# Split-photodiode readout: spot radius, offset and lost information

A pulsed laser beam reflects from a resting microcantilever onto a split photodiode. Each pulse delivers $N=$ 1000000 detected photons. Two readings determine the spot radius $w$ and the offset $b$ of the spot from the dividing line, and a third tests the model. From $w$ follow the position noise of the split diode and the lowest noise of an unbiased estimate from the photons' arrival coordinates.

## Data and task

The diode sits on a translation stage. Let $a$ be 10 µm. The stage shifts the spot relative to the diode by $-a$, $0$ and $+a$. At each setting the normalized difference

$$S=\frac{N_R-N_L}{N},\qquad N_R+N_L=N,$$

is averaged over $M=$ 100 pulses. The readings below are made for this exercise and rounded to four decimals.

| Shift of the spot | Mean reading | Symbol |
|---|---|---|
| $-a$ | −0.3291 | $S_-$ |
| $0$ | 0.0598 | $S_0$ |
| $+a$ | 0.4348 | $S_+$ |

**Task.** Infer $w$ and $b$ with their standard uncertainties from $S_-$ and $S_+$. Test the model on $S_0$. Then find the single-pulse position noise of a centred split diode and compare it with the best value.

## Model

The premises are:

- The intensity is proportional to $\exp[-2(x^2+y^2)/w^2]$ about the spot centre, so $w$ is the $1/e^2$ intensity radius.
- Photons arrive independently, and shot noise is the sole noise of the light and detector.
- The two halves have equal efficiency, no gap between them, and together collect the whole spot.
- The stage shifts are free of error.

Let $d$ be the spot centre measured from the dividing line, positive to the right. Integration over $y$ leaves the arrival density

$$p(x|d)=\sqrt{\frac{2}{\pi}}\,\frac1w\,e^{-2(x-d)^2/w^2},$$

a normal density with variance $w^2/4$. A photon lands on the right half with probability

$$P(d)=\int_0^\infty p(x|d)\,dx=\frac12\left[1+\operatorname{erf}\frac{\sqrt2\,d}{w}\right].$$

Since $N_R$ is binomial, $S$ has the mean and variance

$$\langle S\rangle=2P-1=\operatorname{erf}\frac{\sqrt2\,d}{w},\qquad \operatorname{Var}S=\frac{4P(1-P)}{N}=\frac{1-\langle S\rangle^2}{N}.$$

## Inversion

Define $z_\pm$ by $\operatorname{erf}z_\pm=S_\pm$. The two settings have $d=b\pm a$, hence

$$z_\pm=\frac{\sqrt2\,(b\pm a)}{w}.$$

The difference of these equations gives $w$, and the ratio of their sum to their difference gives $b$:

$$w=\frac{2\sqrt2\,a}{D},\qquad b=a\,\frac{z_++z_-}{D},\qquad D=z_+-z_-.$$

The readings give $z_+=$ 0.40668 and $z_-=$ −0.30046. Therefore $w=$ 39.998 µm and $b=$ 1.5021 µm.

## How the data errors carry through

Each reading has two independent errors: the shot noise of $M$ pulses, and rounding with step $q=$ 0.0001. Rounding is modelled as a uniform error between $-q/2$ and $+q/2$, which has variance $q^2/12$. With the mean estimated by the reading itself,

$$u_i^2=\frac{1-S_i^2}{MN}+\frac{q^2}{12}.$$

This gives $u_+=$ 9.5 × 10⁻⁵ and $u_-=$ 9.9 × 10⁻⁵. Differentiating $\operatorname{erf}z_i=S_i$ yields the uncertainty of $z_i$, to first order in the reading error:

$$v_i=g_i u_i,\qquad g_i=\frac{dz_i}{dS_i}=\frac{\sqrt\pi}{2}\,e^{z_i^2}.$$

The derivatives of the inversion formulas are

$$\frac{\partial w}{\partial z_\pm}=\mp\frac wD,\qquad \frac{\partial b}{\partial z_+}=-\frac{2az_-}{D^2},\qquad \frac{\partial b}{\partial z_-}=\frac{2az_+}{D^2}.$$

The errors of the two readings are independent, so their contributions add in quadrature:

$$u_w=\frac wD\sqrt{v_+^2+v_-^2},\qquad u_b=\frac{2a}{D^2}\sqrt{z_-^2v_+^2+z_+^2v_-^2}.$$

The results are

- $w=$ 39.998 µm with $u_w=$ 0.008 µm,
- $b=$ 1.5021 µm with $u_b=$ 0.0020 µm.

## Check on the third reading

At zero stage shift, $\sqrt2\,b/w=(z_++z_-)/2$. The model thus predicts

$$S_0^{\rm pred}=\operatorname{erf}\frac{z_++z_-}{2},$$

which is 0.05987. The reading minus this prediction is $r=$ −7.4 × 10⁻⁵. With $g_0$ evaluated at $z_0=(z_++z_-)/2$, its standard uncertainty is

$$u_r=\sqrt{u_0^2+\frac{v_+^2+v_-^2}{4g_0^2}},$$

or 1.3 × 10⁻⁴. Since $|r|<u_r$, the third reading agrees with the model within one standard uncertainty.

## Best position noise

Suppose a detector records every arrival coordinate $x$, with $w$ known. The Fisher information about $d$ in one photon is

$$\int_{-\infty}^{\infty}p\left(\frac{\partial\ln p}{\partial d}\right)^2dx
=\frac{16}{w^4}\int_{-\infty}^{\infty}(x-d)^2p\,dx=\frac{4}{w^2}.$$

Independent photons add their information. The Cramér–Rao theorem then bounds the variance of any unbiased estimator built from these coordinates:

$$\operatorname{Var}\hat d\ge V_{\rm best}=\frac{w^2}{4N}.$$

The mean of the $N$ coordinates is unbiased and has variance $(w^2/4)/N$, so it attains the bound.

## Position noise of the split diode

The split diode keeps one bit per photon: left or right. The Fisher information of $N$ such bits is

$$F_{\rm split}(d)=\frac{N\,(dP/dd)^2}{P(1-P)},\qquad \frac{dP}{dd}=\sqrt{\frac2\pi}\,\frac1w\,e^{-2d^2/w^2}.$$

Its inverse is the variance bound

$$V_{\rm split}(d)=\frac{\pi w^2}{8N}\left[1-\operatorname{erf}^2\frac{\sqrt2\,d}{w}\right]e^{4d^2/w^2}.$$

Expansion for $|d|\ll w$ uses $\operatorname{erf}^2(\sqrt2\,d/w)=8d^2/(\pi w^2)+O(d^4/w^4)$ and gives

$$V_{\rm split}(d)=\frac{\pi w^2}{8N}\left[1+\left(4-\frac8\pi\right)\frac{d^2}{w^2}+O\!\left(\frac{d^4}{w^4}\right)\right].$$

At the centre,

$$V_{\rm split}(0)=\frac{\pi w^2}{8N},\qquad \frac{V_{\rm split}(0)}{V_{\rm best}}=\frac\pi2.$$

The linear estimator $\hat d=w\sqrt{\pi/8}\,S$ reaches this value. Its mean is zero at $d=0$ and has unit slope there, and its variance there is $(\pi w^2/8)\operatorname{Var}S=\pi w^2/(8N)$.

The variance bound of the split diode climbs ever more steeply as the spot leaves the dividing line, and the quadratic expansion increasingly underestimates it: at $d=w$ the full ratio to $V_{\rm best}$ is 7.63, while the expansion gives 3.85. Both are plotted as $V_{\rm split}(d)/V_{\rm best}$ against $d/w$, a form in which neither $N$ nor $w$ has to be fixed.

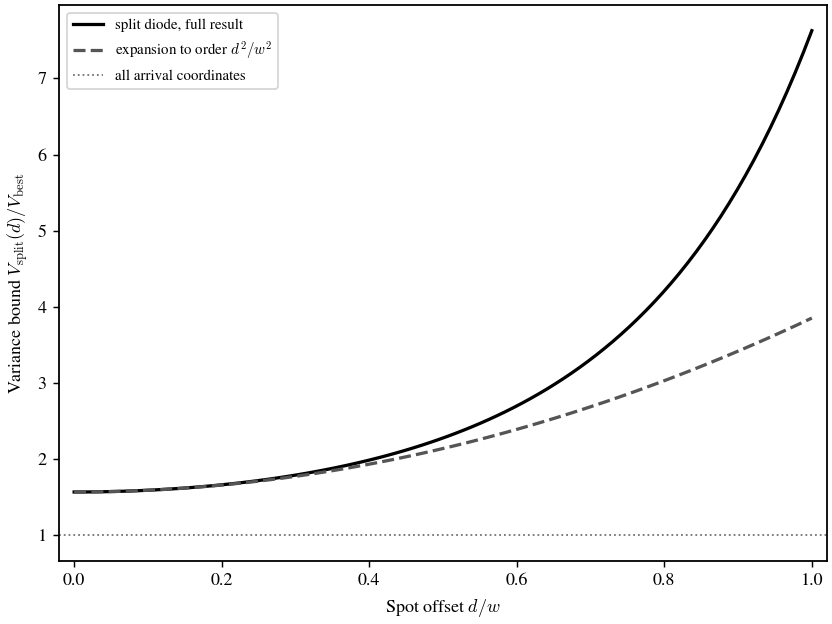

## Answer for this readout

With the inferred $w$, the single-pulse standard deviations are

| Readout | Formula | Value (nm) | Uncertainty from $w$ (nm) |
|---|---|---|---|
| All arrival coordinates | $w/(2\sqrt N)$ | 19.999 | 0.004 |
| Split diode, centred | $w\sqrt{\pi/(8N)}$ | 25.065 | 0.005 |

Both values are proportional to $w$, so each inherits the relative uncertainty $u_w/w$. Their ratio does not contain $w$ and inherits none.

The centred split diode retains the fraction $2/\pi$ of the Fisher information and loses 36.3 percent. To match the best variance obtained from $N$ photons, it needs $\pi N/2=$ 1.57 × 10⁶ photons.

At the inferred offset, before the stage recentres the spot, the variance ratio $V_{\rm split}(b)/V_{\rm best}$ is 1.5740, compared with 1.5708 at the centre. Shifting the spot by $-b$ relative to the diode removes this excess up to the uncertainty $u_b$.

These values refer to the spot on the diode. If the cantilever displacement $s$ moves the spot by $d=Gs$ with a known constant $G$, both variances are divided by $G^2$ and their ratio at the centre remains $\pi/2$.